## Appendix: One radial function for six 2p electrons and the 2p–3p multiplier of aluminium

The off-diagonal Lagrange multipliers that keep 2p and 3p orthogonal in the configuration $1s^2\,2s^2\,2p^6\,3s^2\,3p$ obey a simple rule: their ratio is the inverse ratio of the occupations. This rule, and the value of the multipliers, rest on the premise that all six 2p electrons share one radial function. This appendix locates that premise in the derivation, releases it, and derives the first correction.

### A.1 Conventions

Write $a$ for the radial function $P_{2p}(r)$ and $b$ for $P_{3p}(r)$. Both are real and normalised, with $\langle a|b\rangle=0$. The phases are chosen so that $a$ is positive and $b$ is positive at large $r$. The Hamiltonian is nonrelativistic and the wave function is a single determinant. Formulas are in atomic units, with energies in hartree.

The radial integrals are

$$R^k(ij,mn)=\int_0^\infty\!\!\int_0^\infty P_i(r)P_m(r)\,\frac{r_<^k}{r_>^{k+1}}\,P_j(s)P_n(s)\,dr\,ds ,$$

with $F^k(i,j)=R^k(ij,ij)$ and $G^k(i,j)=R^k(ij,ji)$. Two of them recur below:

$$A_k=R^k(aa,ab),\qquad B_k=R^k(ab,bb).$$

The closed shells $1s^2$, $2s^2$ and $3s^2$ are held fixed. Their direct and exchange fields act alike on every p orbital, whatever its $m$ and spin. They are therefore included, with the kinetic energy and the nuclear attraction, in one Hermitian operator $h$. Its matrix elements are $I(a)$, $I(b)$ and $I(a,b)$.

Two p electrons with radial functions $f,g$ and quantum numbers $(m,\sigma)$, $(m',\sigma')$ interact with energy

$$\sum_{k=0,2}\left[c^k(m,m)\,c^k(m',m')\,F^k(f,g)-\delta_{\sigma\sigma'}\,c^k(m,m')^2\,G^k(f,g)\right].$$

Here $c^0(m,m')=\delta_{mm'}$, and

$$c^2(m,m')=3(-1)^m\begin{pmatrix}1&2&1\\0&0&0\end{pmatrix}\begin{pmatrix}1&2&1\\-m&m-m'&m'\end{pmatrix}.$$

The required values are $c^2(0,0)=2/5$, $c^2(\pm1,\pm1)=-1/5$, $c^2(\pm1,0)^2=3/25$ and $c^2(1,-1)^2=6/25$. They satisfy two sum rules: $\sum_m c^2(m,m)=0$, and $\sum_m c^2(m,m')^2=2/5$ for each $m'$.

### A.2 The multiplier with a shared 2p function

With one function $a$ for all six 2p electrons, the sum rules give the part of the energy that depends on $a$ and $b$:

$$E=6I(a)+I(b)+15F^0(a,a)-\tfrac65F^2(a,a)+6F^0(a,b)-G^0(a,b)-\tfrac25G^2(a,b).$$

Let $w_a=6$ and $w_b=1$ be the occupations. Define the operators $F_a$ and $F_b$ by $\delta E=2w_a\langle\delta a|F_a a\rangle+2w_b\langle\delta b|F_b b\rangle$. Subtract $2\lambda\langle a|b\rangle$ and the two normalisation constraints from $E$, and make the result stationary. The radial equations become

$$F_a a=\varepsilon_{aa}a+\varepsilon_{ab}b,\qquad F_b b=\varepsilon_{bb}b+\varepsilon_{ba}a,$$

with $\varepsilon_{ab}=\lambda/w_a$ and $\varepsilon_{ba}=\lambda/w_b$. Hence

$$w_a\,\varepsilon_{ab}=w_b\,\varepsilon_{ba}.$$

Projecting each equation on the other orbital gives

$$\varepsilon_{ba}=I(a,b)+5A_0-\tfrac25A_2,\qquad \varepsilon_{ab}=\varepsilon_{ba}+\tfrac56\left(B_0-\tfrac2{25}B_2\right).$$

Inserting these into $6\varepsilon_{ab}=\varepsilon_{ba}$ yields the stationarity condition

$$I(a,b)+5A_0-\tfrac25A_2+B_0-\tfrac2{25}B_2=0 .$$

The multipliers follow:

$$\varepsilon_{ba}=-\left(B_0-\tfrac2{25}B_2\right),\qquad \varepsilon_{ab}=\tfrac16\,\varepsilon_{ba}.$$

### A.3 Where the premise enters

The same condition can be read as stationarity under the rotation

$$a\to a\cos\theta+b\sin\theta,\qquad b\to b\cos\theta-a\sin\theta .$$

One angle turns all six 2p orbitals together. This is the point at which the shared radial function enters.

To separate the six contributions, place the 3p electron in $m=0$ with spin up. The determinant then describes the $M_L=0$ component of the $^2P$ term. The orbitals $2p_0{\uparrow}$ and $3p_0{\uparrow}$ are both occupied, and they have the same angular and spin factors. A rotation between them leaves the determinant unchanged. The energy change therefore comes from the other five 2p orbitals, each of which turns into an empty 3p orbital.

Now give each of these five its own angle:

$$a_i=a\cos\theta_i+b\sin\theta_i,\qquad i=(m,\sigma)\neq(0,\uparrow).$$

The orbitals stay orthonormal for all values of the angles. To first order,

$$E=E_0+2\sum_i g_i\theta_i ,$$

where $g_i$ is the matrix element, between $a$ and $b$, of the field felt by electron $i$.

This field has two parts. The operator $h$ and the 2p shell contribute $I(a,b)+6A_0-A_0-\frac25A_2$. The electron's interaction with itself may be included in this sum, because its direct and exchange parts cancel. The contribution is independent of $m$ and $\sigma$, and it equals $\varepsilon_{ba}$. The 3p electron contributes

$$f_i=B_0+\kappa_iB_2,\qquad \kappa_i=c^2(m,m)\,c^2(0,0)-\delta_{\sigma\uparrow}\,c^2(m,0)^2 .$$

There is no exchange part with $k=0$, since the one orbital that would have it, $2p_0{\uparrow}$, is not among the five. Thus $g_i=\varepsilon_{ba}+f_i$.

Setting all five angles equal requires $\sum_i g_i=0$. Since $\sum_i\kappa_i=-2/5$, this is

$$5\left(\varepsilon_{ba}+B_0-\tfrac2{25}B_2\right)=0,$$

which is the condition of Section A.2. The multiplier in the 3p equation is therefore minus the mean of five couplings:

$$\varepsilon_{ba}=-\frac15\sum_i f_i .$$

The shared function makes the mean of the $g_i$ vanish. The individual $g_i$ need not vanish.

### A.4 The couplings left over

Subtracting the mean from each coupling gives

$$g_i=\gamma_iB_2,\qquad \gamma_i=\kappa_i+\tfrac2{25}.$$

The monopole integral $B_0$ has dropped out. What remains is the quadrupole part of the interaction with the 3p electron, direct and exchange:

| 2p orbital | $\kappa_i$ | $\gamma_i$ |
|---|---|---|
| $m=0$, spin down | $4/25$ | $6/25$ |
| $m=+1$, spin down | $-2/25$ | $0$ |
| $m=-1$, spin down | $-2/25$ | $0$ |
| $m=+1$, spin up | $-1/5$ | $-3/25$ |
| $m=-1$, spin up | $-1/5$ | $-3/25$ |

The last column sums to zero, as it must. Its squares sum to

$$\gamma^2\equiv\sum_i\gamma_i^2=6\left(\tfrac3{25}\right)^2 .$$

The multiplier itself also changes its role when the premise is dropped. The pair $2p_0{\uparrow}$, $3p_0{\uparrow}$ now consists of two singly occupied orbitals, so the occupation rule gives equal multipliers in their two equations. At $\theta_i=0$ both equal $\varepsilon_{ba}$, because the direct and exchange terms of the 3p electron cancel in this matrix element. Diagonalising the common field within the pair removes both multipliers and leaves the determinant unchanged. The five remaining conditions, $g_i=0$ at the displaced orbitals, are conditions on rotations into empty orbitals.

### A.5 The first correction

Near the shared solution the energy is, to second order,

$$E=E_0+2\sum_i g_i\theta_i+\sum_{ij}M_{ij}\theta_i\theta_j .$$

Follow the direction of the gradient by setting $\theta_i=\tau\gamma_i/\gamma$, with $\gamma>0$. Let

$$\Delta=\frac{1}{\gamma^2}\sum_{ij}\gamma_iM_{ij}\gamma_j$$

be the curvature along this line, taken as positive. Then

$$E-E_0=2\gamma B_2\,\tau+\Delta\,\tau^2 .$$

The minimum lies at $\tau=-\gamma B_2/\Delta$, which gives

$$\theta_i=-\frac{\gamma_iB_2}{\Delta},\qquad \delta E=-6\left(\frac3{25}\right)^2\frac{B_2^2}{\Delta}.$$

This is the first correction along the gradient direction. The orbitals change in first order in $B_2/\Delta$, and the energy changes in second order. If $M$ is positive definite, the minimum of the quadratic form over all five angles is at least as deep, since it is taken over a set that contains this line.

The signs have a direct reading when $B_2>0$. The spin-down orbital with $m=0$ acquires a negative admixture of $b$. The two spin-up orbitals with $m=\pm1$ acquire positive admixtures, each half as large. The other two spin-down orbitals are unchanged along this line.

### A.6 Size in a model of aluminium

The size is evaluated for a model atom with the p shells of aluminium. Its 2p function is

$$a=N_a\,r^2e^{-\zeta_ar},$$

with an assumed exponent $\zeta_a=$ 4.4 in units of the inverse Bohr radius. Its 3p function is obtained from $\chi=N_b\,r^3e^{-\zeta_br}$, with an assumed $\zeta_b=$ 1.2 in the same units, by orthogonalisation:

$$b=\frac{\chi-Sa}{\sqrt{1-S^2}},\qquad S=\langle a|\chi\rangle=\frac{5!\,N_aN_b}{(\zeta_a+\zeta_b)^6}.$$

Normalisation gives $N_a^2=(2\zeta_a)^5/4!$ and $N_b^2=(2\zeta_b)^7/6!$. The overlap before orthogonalisation is $S=$ 0.146.

The model takes this pair as the solution with a shared 2p function. In other words, $I(a,b)$ has the value required by the stationarity condition. The curvature is assumed to be $\Delta=$ 80 eV.

For the integrals, split the double range at $r=s$ and express the smaller radius as $x$ times the larger. With $\rho=ab$ and $\eta=b^2$,

$$B_k=\int_0^\infty dr\int_0^1dx\;x^k\left[\rho(r)\,\eta(xr)+\eta(r)\,\rho(xr)\right].$$

The results are $B_0=$ −40.8 meV and $B_2=$ 226 meV. The orthogonality of $a$ and $b$ limits $B_0$: any constant part of the 3p electron's potential drops out of it, because $\int ab\,dr=0$.

The multipliers of the shared solution are

- $\varepsilon_{ba}=$ 58.9 meV in the 3p equation,
- $\varepsilon_{ab}=$ 9.82 meV in the 2p equation.

The five couplings behind them are as follows.

| 2p orbital | $f_i$ (meV) | $g_i$ (meV) |
|---|---|---|
| $m=0$, spin down | −4.60 | 54.3 |
| $m=\pm1$, spin down | −58.9 | 0 |
| $m=\pm1$, spin up | −86.0 | −27.1 |

The largest coupling left over is 0.922 times the multiplier $\varepsilon_{ba}$. Three of the five couplings $f_i$ thus differ from their mean $-\varepsilon_{ba}$, one by this fraction of its magnitude and two by half that fraction; the other two equal the mean.

The effect on the orbitals and on the energy is much smaller, because the couplings are divided by $\Delta$. The angle of the $m=0$, spin-down orbital is −6.79 × 10⁻⁴ rad, and that of each $m=\pm1$, spin-up orbital is 3.39 × 10⁻⁴ rad. The energy correction is

$$\delta E=-6\left(\frac3{25}\right)^2\frac{B_2^2}{\Delta},$$

which amounts to −0.0553 meV. Its magnitude is 9.38 × 10⁻⁴ times $\varepsilon_{ba}$.

The dependence on the assumed parameters can be read from the formulas. At fixed orbitals, $\delta E$ is inversely proportional to $\Delta$. If both exponents are multiplied by a factor $q$, the substitution $r\to r/q$ shows that every $B_k$ is multiplied by $q$. At fixed $\Delta$ the angles then scale as $q$ and the energy correction as $q^2$, while the ratio of the leftover couplings to the multiplier stays the same.

### A.7 Choice of $m$ and spin density

With a shared 2p function, the energy in Section A.2 does not depend on the quantum number $m$ of the 3p orbital. The correction depends on whether the 3p orbital has $m=0$ or $m=1$. Place the 3p electron in $m=1$ with spin up, and repeat the steps of Sections A.3 and A.4 with $c^2(1,1)$ and $c^2(m,1)$ in place of $c^2(0,0)$ and $c^2(m,0)$. The five coefficients become

- $\gamma_i=3/25$ for $m=\pm1$, spin down,
- $\gamma_i=0$ for $m=0$, spin down,
- $\gamma_i=-3/25$ for $m=0$ and $m=-1$, spin up.

The squares now sum to $4(3/25)^2$. If the curvature along the new gradient direction has the same assumed value $\Delta$, the lowering is two thirds of that for $m=0$. The two choices of $m$ then differ in energy by

$$2\left(\frac3{25}\right)^2\frac{B_2^2}{\Delta},$$

or 0.0184 meV in the model. Releasing the shared function in a single determinant therefore breaks the degeneracy of the components of the $^2P$ term.

The radial densities respond in first order. Orbital $i$ has the radial density $a^2+2\theta_i\,ab$ to this order. Since $\sum_i\gamma_i=0$, the sum over the five orbitals leaves the total radial density unchanged. The spin-up and spin-down parts change by opposite amounts, and the radial spin density, up minus down, changes by

$$\delta\rho_s(r)=\frac{24}{25}\,\frac{B_2}{\Delta}\,a(r)\,b(r).$$

The spin-up coefficients sum to $-6/25$ and the spin-down coefficients to $6/25$ for both choices of $m$, so with equal curvatures this expression holds for both. Its prefactor in the model is 0.00271. The integral of $\delta\rho_s$ over $r$ vanishes by orthogonality: the correction redistributes the spin density in radius and leaves its total unchanged.

The plot below shows $\delta\rho_s(r)$ in the model, with $\zeta_a=$ 4.4 and $\zeta_b=$ 1.2 in units of the inverse Bohr radius and $\Delta=$ 80 eV. The change is negative inside the node of $b$ at $r=$ 0.76 Bohr radii and positive outside it. The inner lobe is deeper and narrower, the outer one lower and more extended, and their areas cancel.

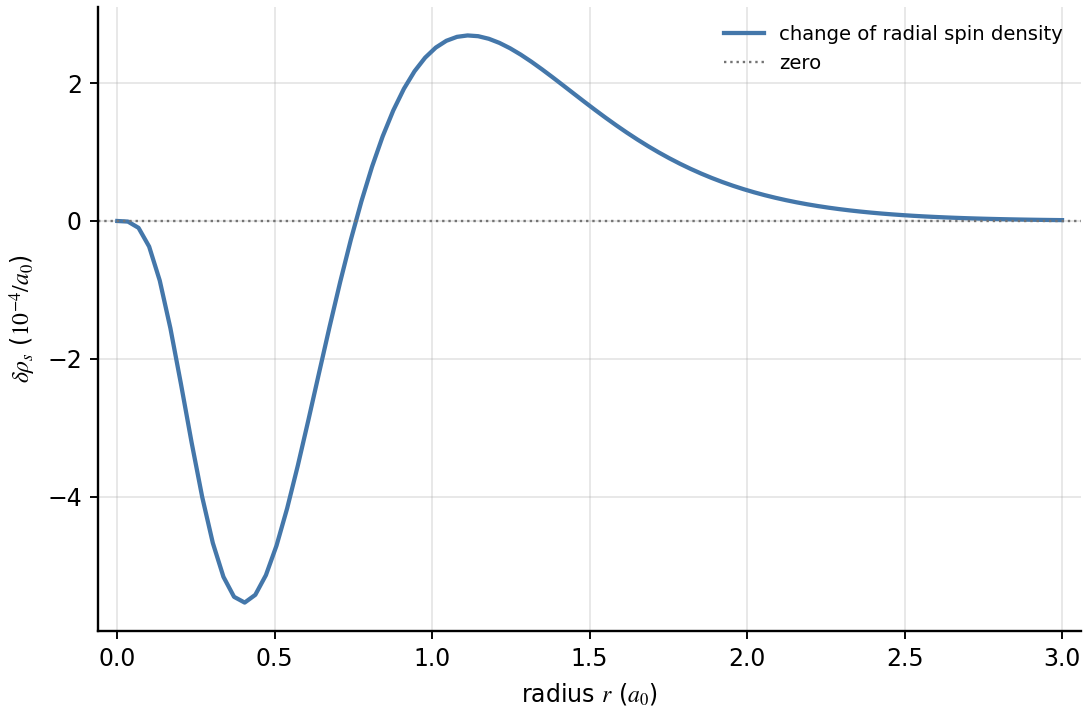

